## Appendix: Equal mean pipe lengths in the design rule for nickel pipes

### Premises and the uniform rule

A pipe is a silicide protrusion that grows sideways from a source or drain contact towards the channel. In the two-step process considered here, a first low-temperature anneal reacts nickel with silicon, a selective etch removes the unreacted metal, and a second anneal completes the silicide. All pipe lengths refer to the state after the second anneal.

The array has $N$ gate edges. Edge $i$ fails if its longest pipe exceeds the distance $d$ between the nominal silicide border and the junction to be protected. The array works if no edge fails, and its yield $Y$ is the probability of this event. Three premises are kept throughout:

- The longest pipes of different edges are statistically independent.
- The longest pipe at edge $i$ is exponentially distributed with mean $\lambda_i$, so that edge $i$ fails with probability $p_i=e^{-d/\lambda_i}$.
- Every $p_i$ is small, so that $\ln(1-p_i)$ is replaced by $-p_i$.

Independence gives $Y=\prod_i(1-p_i)$, and the third premise turns this into

$$\sum_{i=1}^{N} e^{-d/\lambda_i}=\ln\frac{1}{Y}. \qquad (1)$$

The assumption examined here is that all edges share one mean, $\lambda_i=\lambda_0$. It enters at equation (1), where it makes the $N$ terms equal. The sum becomes $N e^{-d/\lambda_0}$, and the required distance is

$$d_0=\lambda_0 x_0,\qquad x_0=\ln\frac{N}{\ln(1/Y)}. \qquad (2)$$

### The first correction

Let the means differ from edge to edge:

$$\lambda_i=\lambda_0(1+\varepsilon_i),\qquad \frac1N\sum_i\varepsilon_i=0,\qquad \frac1N\sum_i\varepsilon_i^2=s^2 .$$

Here $\lambda_0$ is the arithmetic mean of the $\lambda_i$, and $s$ is their relative standard deviation. With $x=d/\lambda_0$, equation (1) reads

$$\frac1N\sum_i \exp\!\left(-\frac{x}{1+\varepsilon_i}\right)=e^{-x_0}. \qquad (3)$$

Each term is expanded to second order in $\varepsilon_i$, under the premise that both $|\varepsilon_i|$ and $x|\varepsilon_i|$ are small:

$$\exp\!\left(-\frac{x}{1+\varepsilon}\right)= e^{-x}\left[1+x\,\varepsilon+\left(\frac{x^2}{2}-x\right)\varepsilon^2+\dots\right].$$

The linear term cancels in the average. The logarithm of equation (3) is then, to order $s^2$,

$$x-s^2\left(\frac{x^2}{2}-x\right)=x_0 .$$

In the term that already carries $s^2$, $x$ may be replaced by $x_0$. This gives the corrected rule

$$d= \lambda_0\left[x_0+\frac{s^2}{2}\,x_0(x_0-2)\right]. \qquad (4)$$

The correction has two parts. The part $s^2x_0^2/2$ comes from the curvature of the exponential: edges with long means add more failures than edges with short means remove. The part $-s^2x_0$ comes from the curvature of $1/\lambda$, which raises the average decay rate above $1/\lambda_0$. The first part outweighs the second when $x_0>2$, that is, when $N/\ln(1/Y)>e^2$. To this order the variance alone matters, not the shape of the distribution of means.

The correction also changes how the distance scales with array size. Since $dx_0/d\ln N=1$ at fixed $Y$, equation (4) gives

$$\frac{\partial d}{\partial\ln N}=\lambda_0\left[1+s^2(x_0-1)\right].$$

For $x_0>1$, a spread in the means therefore makes each doubling of the array cost more distance than the uniform rule states.

### A two-class array without the expansion

A model with two equal classes of edges tests equation (4). Half of the edges have mean $\lambda_0(1+s)$ and half have $\lambda_0(1-s)$, with $0<s<1$. The relative standard deviation is then $s$. Because $1/(1\pm s)=(1\mp s)/(1-s^2)$, the average in equation (3) is

$$\frac12\left[e^{-x/(1+s)}+e^{-x/(1-s)}\right]=e^{-x/(1-s^2)}\cosh y,\qquad y=\frac{xs}{1-s^2}.$$

Taking the logarithm and writing $\ln\cosh y=y-\ln2+\ln(1+e^{-2y})$ yields

$$x=(1+s)\left[x_0-\ln 2+\ln\!\left(1+e^{-2y}\right)\right]. \qquad (5)$$

This is an implicit equation, since $y$ contains $x$. For $y>0$ the last logarithm lies between 0 and $\ln2$, so

$$(1+s)(x_0-\ln2)<x<(1+s)\,x_0 .$$

The lower bound is the uniform rule applied to the $N/2$ edges of the longer mean alone. The upper bound is the same rule with all $N$ edges given the longer mean. When $y$ is large, $x$ approaches the lower bound: the class with the longer pipes sets the distance, and the quadratic growth in equation (4) gives way to growth linear in $s$.

### Size in a static memory array

The model array has 16777216 cells. Each cell has six transistors with two gate edges each, so $N=12$ times the number of cells, or 2.01 × 10⁸. The required yield against pipe failures is 0.99. The mean length $\lambda_0$ of the longest pipe at an edge, averaged over the edges, is assumed to be 1.5 nm, and the edges of each cell are assumed to form the two equal classes described above. The distances that follow belong to this model, not to a measured nickel process.

Equation (2) gives $x_0=$ 23.7 and a uniform distance $d_0=$ 35.6 nm. The table lists the distance to be added to $d_0$ for three assumed values of the spread $s$. The third column uses equation (4), and the fourth uses the numerical solution of equation (5).

| $s$ | $s x_0$ | First correction (nm) | Two-class solution (nm) |
|---|---|---|---|
| 0.01 | 0.237 | 0.0386 | 0.0383 |
| 0.03 | 0.712 | 0.348 | 0.326 |
| 0.06 | 1.42 | 1.39 | 1.11 |

In all three rows the first correction exceeds the two-class solution, and the relative excess grows with $s x_0$. In the middle row it is 6.8 %. The expansion is thus controlled by $s x_0$ as well as by $s$: a spread that is small by itself is multiplied by $x_0$, which grows with the array size at fixed yield.

The spread $s$ is varied in the plot of the added distance $d-d_0$, with $\lambda_0=$ 1.5 nm, 16777216 cells and a required yield of 0.99 held fixed. The first correction follows the two-class solution at small $s$ and then rises increasingly above it. The two-class solution instead approaches the straight line given by the lower bound $d=\lambda_0(1+s)(x_0-\ln 2)$, where the class with the longer pipes alone sets the distance.

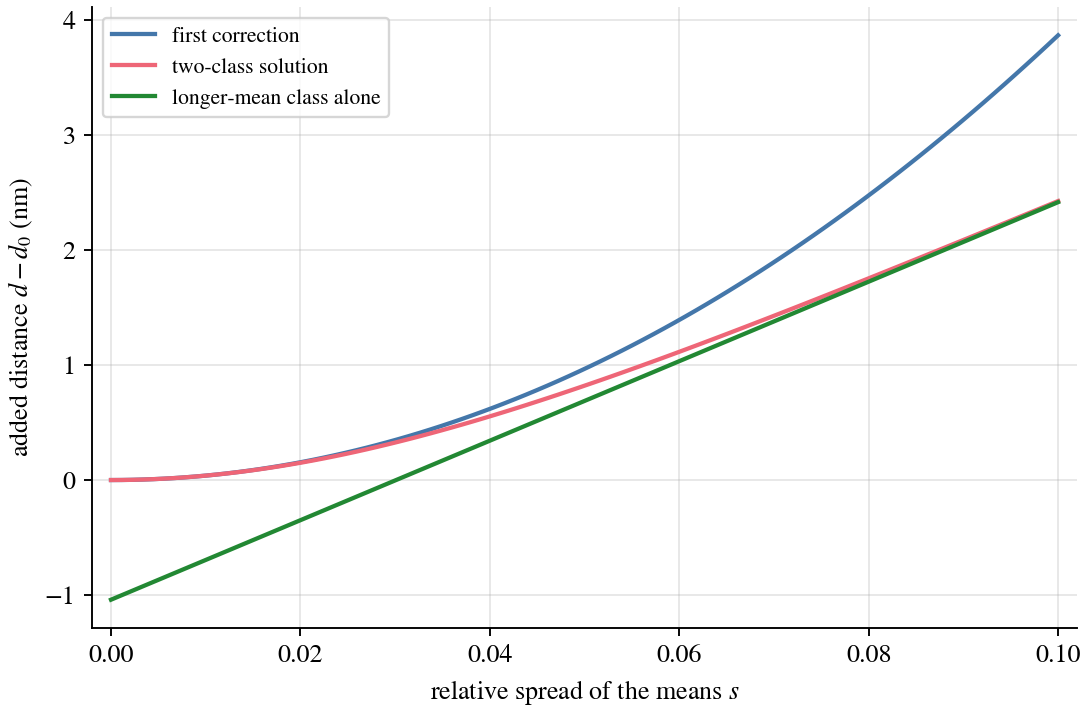

For the middle row, the first correction is 0.98 % of $d_0$. Its effect on yield follows from keeping the distance at $d_0$ while the means differ. The sum in equation (1) then grows by the factor

$$m=\frac{e^{x_0}}{2}\left[e^{-x_0/(1+s)}+e^{-x_0/(1-s)}\right],$$

and the yield becomes $Y^m$. With $s=$ 0.03, the factor is $m=$ 1.24. The probability that the array fails rises from 0.0100 to 0.0124.

The small-probability premise can be checked at the corrected distance of the middle row. An edge of the longer mean fails there with probability 8.1 × 10⁻¹¹. Since $p<-\ln(1-p)<p/(1-p)$ for $0<p<1$, replacing $\ln(1-p)$ by $-p$ changes each term by a relative amount below $p/(1-p)$. The added distance in the table therefore comes from the unequal means, not from the approximation of the logarithm.